Dear colleague,

Heating at fixed volume and heating at zero pressure can change the bulk modulus in opposite directions. One atom with three equal vibrations shows this in closed form. I first derive the general statement, then solve the model with numbers for MgO above 1000 K.

\textbf{The general statement.} Take a crystal of $N$ atoms whose state is fixed by its volume $V$ and temperature $T$. Its static energy is $E_0(V)$, and its $3N$ harmonic modes have frequencies $\omega_j(V)$ that depend on volume alone. With $k$ the Boltzmann constant, define
\begin{equation}
\gamma_j=-\frac{d\ln\omega_j}{d\ln V},\qquad
U_j=\frac{\hbar\omega_j}{2}\coth\frac{\hbar\omega_j}{2kT},\qquad
C_j=\left(\frac{\partial U_j}{\partial T}\right)_V .
\end{equation}
The zero-point energy is part of $U_j$. The free energy is $F=E_0+\sum_j kT\ln[2\sinh(\hbar\omega_j/2kT)]$, so the pressure is
\begin{equation}
P=-\frac{dE_0}{dV}+\frac1V\sum_j\gamma_jU_j .
\end{equation}
Because $U_j$ is $T$ times a function of $\omega_j/T$, we have $\partial U_j/\partial\ln\omega_j=U_j-TC_j$, and hence $(\partial U_j/\partial\ln V)_T=-\gamma_j(U_j-TC_j)$. Inserting this in $B_T=-V(\partial P/\partial V)_T$ gives
\begin{equation}
B_T=B_0+\frac1V\sum_j\left[\left(\gamma_j+\gamma_j^2-\frac{d\gamma_j}{d\ln V}\right)U_j-\gamma_j^2TC_j\right],
\label{eq:general}
\end{equation}
where $B_0=V\,d^2E_0/dV^2$ is taken at the same volume.

Now let all modes share one $\gamma$, and write $q=d\ln\gamma/d\ln V$. For $kT\gg\hbar\omega_j$, $U_j\to kT$ and $C_j\to k$. The $\gamma^2$ terms cancel, leaving
\begin{equation}
\left(\frac{\partial B_T}{\partial T}\right)_V=\frac{3Nk\gamma}{V}(1-q).
\label{eq:fixedV}
\end{equation}
At zero pressure the volume also changes. The expansion coefficient $\alpha$ obeys $\alpha B_T=(\partial P/\partial T)_V=3Nk\gamma/V$. With $B'=(\partial B_T/\partial P)_T$, this volume change contributes $-\alpha B_TB'$ to the slope. The sum is
\begin{equation}
\left(\frac{dB_T}{dT}\right)_{P=0}=-\frac{3Nk\gamma}{V}\,(B'-1+q).
\label{eq:slope}
\end{equation}

\textbf{The smallest model.} Take one atom, $N=1$, with three modes of the same frequency. Let $v=V/V_0$, where $V_0$ is the volume at the static minimum, and choose
\begin{equation}
E_0=\frac{K}{a}\left[\frac{v^q-1}{q}-\frac{v^{q-a}-1}{q-a}\right],\qquad
\omega=\omega_0\exp\left[-\frac{\gamma_0}{q}(v^q-1)\right],
\end{equation}
with $K,a,q,\gamma_0>0$ and $q\neq a$. Then $\gamma=\gamma_0v^q$, so $q$ has the meaning given above. The static bulk modulus at $v=1$ is $B_s=K/V_0$.

In the classical limit, the condition $\partial F/\partial v=0$ reads
\begin{equation}
\frac{K}{a}v^{q-1}(1-v^{-a})=3kT\gamma_0v^{q-1}.
\end{equation}
The factor $v^{q-1}$ drops out. With $\tau=3\gamma_0kT/K$ and $a\tau<1$, the zero-pressure state is
\begin{equation}
v=(1-a\tau)^{-1/a},\qquad
B_T=\frac{v}{V_0}\frac{\partial^2F}{\partial v^2}=B_s(1-a\tau)^{(1+a-q)/a}.
\label{eq:closed}
\end{equation}

For the comparison we need $B'$. Differentiating $B_T$ and $P$ with respect to $v$ at fixed $T$, and then setting $P=0$, gives
\begin{equation}
B'=2+a-2q,\qquad\text{so}\qquad B'-1+q=1+a-q .
\end{equation}
Differentiating the closed form for $B_T$ along the zero-pressure line gives
\begin{equation}
\frac{dB_T}{dT}=-\frac{3k\gamma_0}{V_0}v^{q-1}(1+a-q)
=-\frac{3k\gamma}{V}(B'-1+q).
\end{equation}
This is Eq.~(\ref{eq:slope}) with $N=1$, at every classical temperature with $a\tau<1$. No expansion in $\tau$ was made.

\textbf{Numbers for your temperature range.} For a cubic crystal the bulk modulus is $(C_{11}+2C_{12})/3$. The compiled values for MgO, $C_{11}=306$ GPa and $C_{12}=95$ GPa (R{\aa}sander 2015), give 165 GPa. I assign this to the model's $B_s$. The other parameters are assumed: $V_0=10$ \AA$^3$ per atom, $\gamma_0=1.5$, $q=0.5$ and $a=3$, which imply $B'=4$. The results below are therefore the model's, not measured properties of MgO.

To test the classical limit, I also solve the zero-pressure condition with the full quantum $U_j$ and insert the resulting volume in Eq.~(\ref{eq:general}). The mode needs a frequency for this. I set $(\hbar\omega_0/k)^2$ equal to the mean square of a Debye spectrum, which is $3/5$ of the squared Debye temperature. The compiled Debye temperature of 945 K (R{\aa}sander 2015) gives $\hbar\omega_0/k=732$ K.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $V/V_0$, classical & $B_T$, classical (GPa) & $B_T$, quantum (GPa) & $dB_T/dT$, classical (MPa/K)\\
\hline
1000 & 1.041 & 143.8 & 143.7 & $-21.3$\\
1500 & 1.064 & 133.2 & 133.1 & $-21.1$\\
2000 & 1.089 & 122.7 & 122.7 & $-20.8$\\
\hline
\end{tabular}
\end{center}

The two moduli agree within 1 percent at all three temperatures. Between 1000 K and 2000 K the mean slope is $-21.1$ MPa/K from the closed form and $-21.0$ MPa/K from the quantum solution.

The classical slope at 1000 K separates into two parts. Heating at fixed volume contributes $+3.05$ MPa/K by Eq.~(\ref{eq:fixedV}), since $q<1$. Expansion contributes $-24.4$ MPa/K. If you correct zero-pressure data to constant volume, the second part is the one to remove, and in this model the remaining slope is positive.

The two curves part from a common point at 1000 K: the modulus rises slowly to 146.8 GPa at 2000 K when the volume is held, and falls to 122.7 GPa when the pressure is kept at zero. Plotted is the classical $B_T$ against temperature, with the fixed volume equal to the zero-pressure volume at 1000 K. Both curves use $B_s=165$ GPa, $V_0=10$ \AA$^3$, $\gamma_0=1.5$, $q=0.5$ and $a=3$.

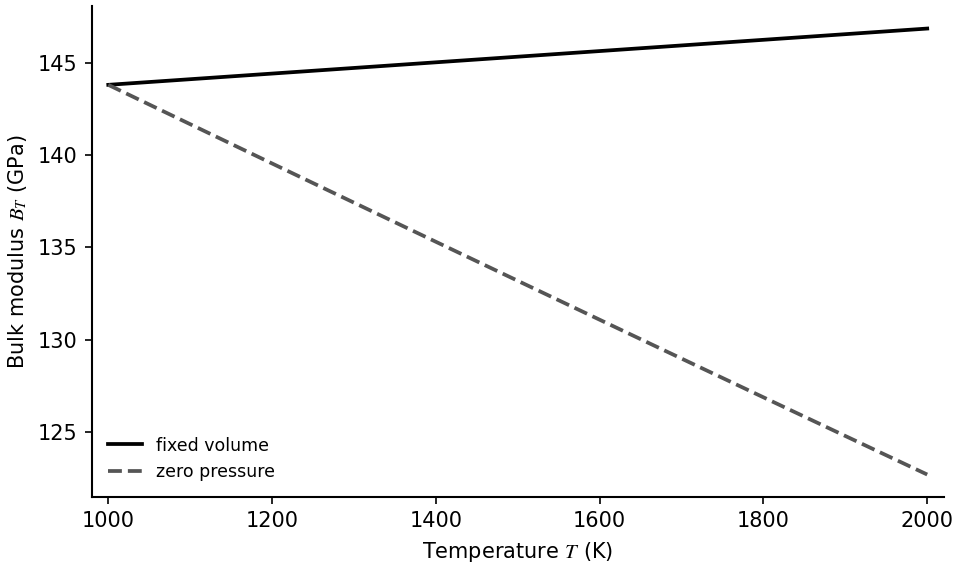

\textbf{The cold end.} Here the one-frequency model and a crystal with acoustic modes differ. The model's thermal energy, $3\hbar\omega/(e^{\hbar\omega/kT}-1)$, vanishes faster than any power of $T$, so the model has no $T^4$ law. Replace its three equal modes by a Debye spectrum with three modes per atom and Debye temperature $\theta(V)$, keeping one common $\gamma$. For $T\ll\theta$ the thermal energy per atom is
\begin{equation}
U_{\rm th}=\frac{3\pi^4kT^4}{5\theta^3},\qquad TC=4U_{\rm th}.
\end{equation}
Equation~(\ref{eq:general}) then gives the fixed-volume change $(\gamma/V)(1-q-3\gamma)U_{\rm th}$, with $V$ the volume per atom. The thermal pressure $\gamma U_{\rm th}/V$ expands the crystal and adds $-B'\gamma U_{\rm th}/V$. To leading order in $T^4$, at zero pressure,
\begin{equation}
B_T(T)-B_T(0)=-\frac{\gamma}{V}\,(B'-1+q+3\gamma)\,\frac{3\pi^4kT^4}{5\theta^3},
\end{equation}
with all coefficients taken at $T=0$, zero-point energy included. The additional $3\gamma$ arises because $TC=4U_{\rm th}$ here, whereas $TC=U$ in the classical limit. A straight line fitted above 1000 K therefore cannot be continued to $T=0$: its slope is finite, while the slope of the $T^4$ law vanishes there.